**Drude oscillators: the cold limit and the thermal dispersion artefact**

**Model and conventions**

A Drude site consists of a core with charge −q and a particle with charge +q, joined by a spring of constant k. Their masses m_c and m_D add to M, and the reduced mass is m = m_c m_D/M. The kinetic energy separates exactly into a centre-of-mass part with mass M and a relative part with mass m. One thermostat holds the centres of mass at T, another holds the relative motion at T*.

SI units are used, and α denotes the polarisability volume. In a field E the spring stretches by qE/k, so the dipole is q²E/k and

α = q²/(4πε₀k), ω = √(k/m).

Three premises fix the model. Dipoles interact as point dipoles located at the centres of mass. The relative motion is classical and reaches its canonical distribution at T* while the centres R stand still. The matrix 1 − αT(R) has positive eigenvalues, where T(R) has the blocks (3nn − 1)/r³ between different sites and zero blocks on the diagonal.

**The thermal term**

With A = (α⁻¹ − T)/(4πε₀), the energy of the dipoles p in a field E is ½pAp − Ep. Its minimum is the self-consistent energy U_SCF = −½EA⁻¹E. The Gaussian integral over the deviations from the minimum contributes a factor (det A)^(−1/2). Apart from a constant independent of R, the free energy is therefore

F(R) = U_SCF(R) + (k_BT*/2) ln det(1 − αT(R)).

The mean force on the centres, −⟨∂U/∂R⟩ at T*, equals −∂F/∂R. The centres at temperature T thus sample exp(−F/k_BT).

The second term is linear in T*. Its contribution to the internal energy, F − T*∂F/∂T*, is zero: the term is purely entropic. It changes the forces, while the mean dipole energy above U_SCF keeps its equipartition value.

**Dimensional analysis for two sites**

From k_BT*, α_A, α_B and r one can form α_A/r³ and α_B/r³. Along the axis T is 2/r³, and along each perpendicular direction it is −1/r³. The determinant factorises, leaving a single group s = √(α_Aα_B)/r³:

F_th/(k_BT*) = g(s) = ½ ln(1 − 4s²) + ln(1 − s²), 0 ≤ s < ½.

Multiplying k by λ and q by √λ leaves α and F unchanged. It multiplies ω by √λ and the thermal stretch of an isolated site, √(3k_BT*/k), by 1/√λ. The spring constant therefore sets time and amplitude, but not the artefact.

**Small and large coupling**

For small s, expansion of the logarithms gives

g = −3s² − (9/2)s⁴ + O(s⁶),

F_th = −3k_BT* α_Aα_B/r⁶ [1 + (3/2)α_Aα_B/r⁶ + …].

This is an attraction with the distance law of dispersion, and it vanishes linearly as T* → 0 at fixed s < ½.

The other end is s = ½, at r_c = (4α_Aα_B)^(1/6), where the axial mode loses its stiffness. With r = r_c(1 + δ), one has 4s² = (1 + δ)⁻⁶ and

g = ½ ln(6δ) + ln(3/4) + δ/4 + O(δ²).

Every coefficient in the power series of g is negative, so g/(−3s²) rises monotonically from 1 and diverges at s = ½. It passes 2 once, at r = 1.021 r_c. This point marks the crossover from the power law to the logarithm.

The full g(s) is compared with its leading power law −3s² and with the logarithm ½ ln(6δ) + ln(3/4), all plotted against δ = r/r_c − 1. Close to r_c the full curve follows the logarithm, while at large δ it joins the power law. At the marked crossover, δ = 0.021, the full attraction is twice the power-law value.

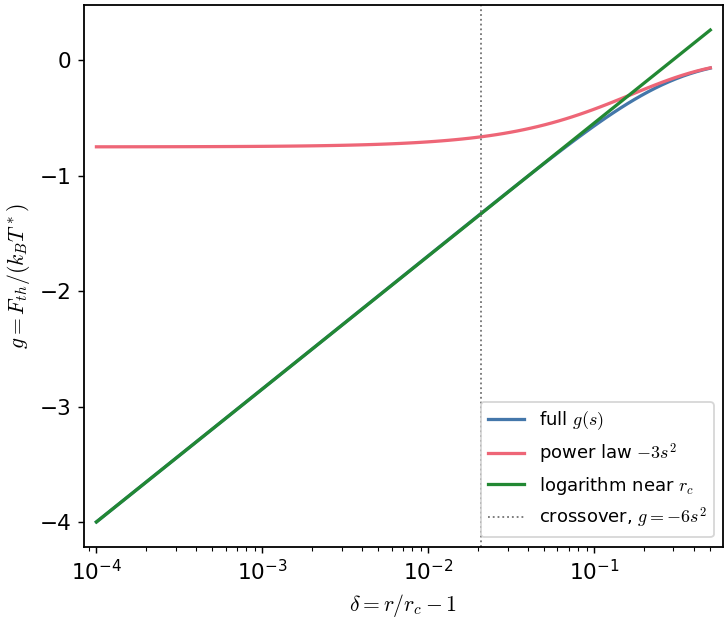

**Cold and hot dipoles**

The centres feel F_th/(k_BT) = (T*/T)g(s). The cold limit is not uniform in r: close to r_c this exponent reaches −1 at

δ₁ = (8/27) exp(−2T/T*),

to leading order in δ. The layer shrinks exponentially as T* falls.

A second crossover compares F_th with the induction energy. Let two equal sites lie along a uniform field E. Then U_SCF = −4πε₀αE²/(1 − 2s), and subtracting its value at s = 0 leaves the pair part −4πε₀αE² · 2s/(1 − 2s). It equals F_th at T* = T_x, where

k_BT_x/(4πε₀αE²) = 2s/[(1 − 2s)(−g(s))].

The right side tends to 2/(3s) for small s and diverges again at s = ½. Numerical minimisation between these ends gives 4.71 at s = 0.287. Below the corresponding temperature, the induction part exceeds the thermal part at every separation with 0 < s < ½.

**Slow and fast driving**

For an isolated site in a field E cos Ωt, the relative coordinate x obeys mẍ + kx = qE cos Ωt. The driven solution has the dynamic polarisability

α(Ω) = α/(1 − Ω²/ω²).

For Ω ≪ ω this is α(1 + Ω²/ω² + …). For Ω ≫ ω it is −α(ω²/Ω²)(1 + ω²/Ω² + …), with reversed phase. The crossover lies at Ω = ω, or m = k/Ω².

For two identical sites the softest mode has frequency ω√(1 − 2s), and 1 − 2s ≈ 3δ near r_c. Adiabatic following there requires δ ≫ δ_ad = Ω²/(3ω²).

**Many sites**

Since αT has zero trace, the expansion of ln det starts with −½Tr(αT)². This gives the sum of −3k_BT*α_iα_j/r_ij⁶ over pairs. The cubic term gives, for each triangle with interior angles θ₁, θ₂, θ₃,

F₃ = 3k_BT* α₁α₂α₃(1 + 3 cos θ₁ cos θ₂ cos θ₃)/(r₁₂r₂₃r₃₁)³.

For three equal sites in an equilateral triangle the sum is k_BT*[−9s² + (33/8)s³]. The triplet term opposes the pair attraction, with relative size 11s/24.

For a liquid of number density ρ, assume a pair distribution that is zero below a distance σ and one beyond it. Integrating the leading pair term gives the free energy per molecule

f = −2πρα²k_BT*/σ³.

**Numbers for a model of liquid methane**

Each molecule is one polarisable site at carbon, with the hydrogen masses included in M = 16 amu. It carries no permanent multipoles, so without an applied field U_SCF = 0 and the thermal term is the entire dipole contribution. The conditions are T = 110 K and T* = 1 K. The assumed parameters are α = 2.5 Å³, k = 700 N/m, m_D = 0.4 amu, σ = 0.37 nm and ρ = 16 nm⁻³. All results below belong to this model.

- Oscillator: q = 2.75 e, period 2π/ω = 6.04 fs, and root-mean-square thermal stretch 0.00243 Å.
- Pair at r = σ: s = 0.0494, while r_c = 0.171 nm lies inside σ. The leading term is −6.30 × 10⁻⁴ meV at T* and −0.0693 meV if the dipoles are heated to T. The s⁴ term increases its magnitude by 0.365 %.
- Liquid: f/(k_BT) = −1.13 × 10⁻⁴ at T*, and −0.0124 at T* = T. Keeping |f| below 0.001 k_BT requires T* < 8.87 K.
- Applied field of 1 V/nm along the pair axis: T_x = 301 K at r = σ. Its minimum over separation is 95.0 K.

For the driving frequency take the thermal rate Ω = √(k_BT/M)/σ. Then Ω²/ω² = 3.86 × 10⁻⁷. Because m ≤ M/4 for any division of the mass, this ratio cannot exceed k_BT/(4kσ²) = 3.96 × 10⁻⁶. Redistributing mass within the molecule therefore cannot reach the crossover Ω = ω.

Near r_c the two layers are δ₁ = 8.45 × 10⁻⁹⁷ and δ_ad = 1.29 × 10⁻⁷. Since δ₁ < δ_ad, adiabatic following is lost before the thermal exponent reaches −1. At these temperatures the layer δ ≤ δ₁ lies outside the premises of the free-energy formula, whereas the pair at σ has 1 − 2s = 0.901, far above Ω²/ω².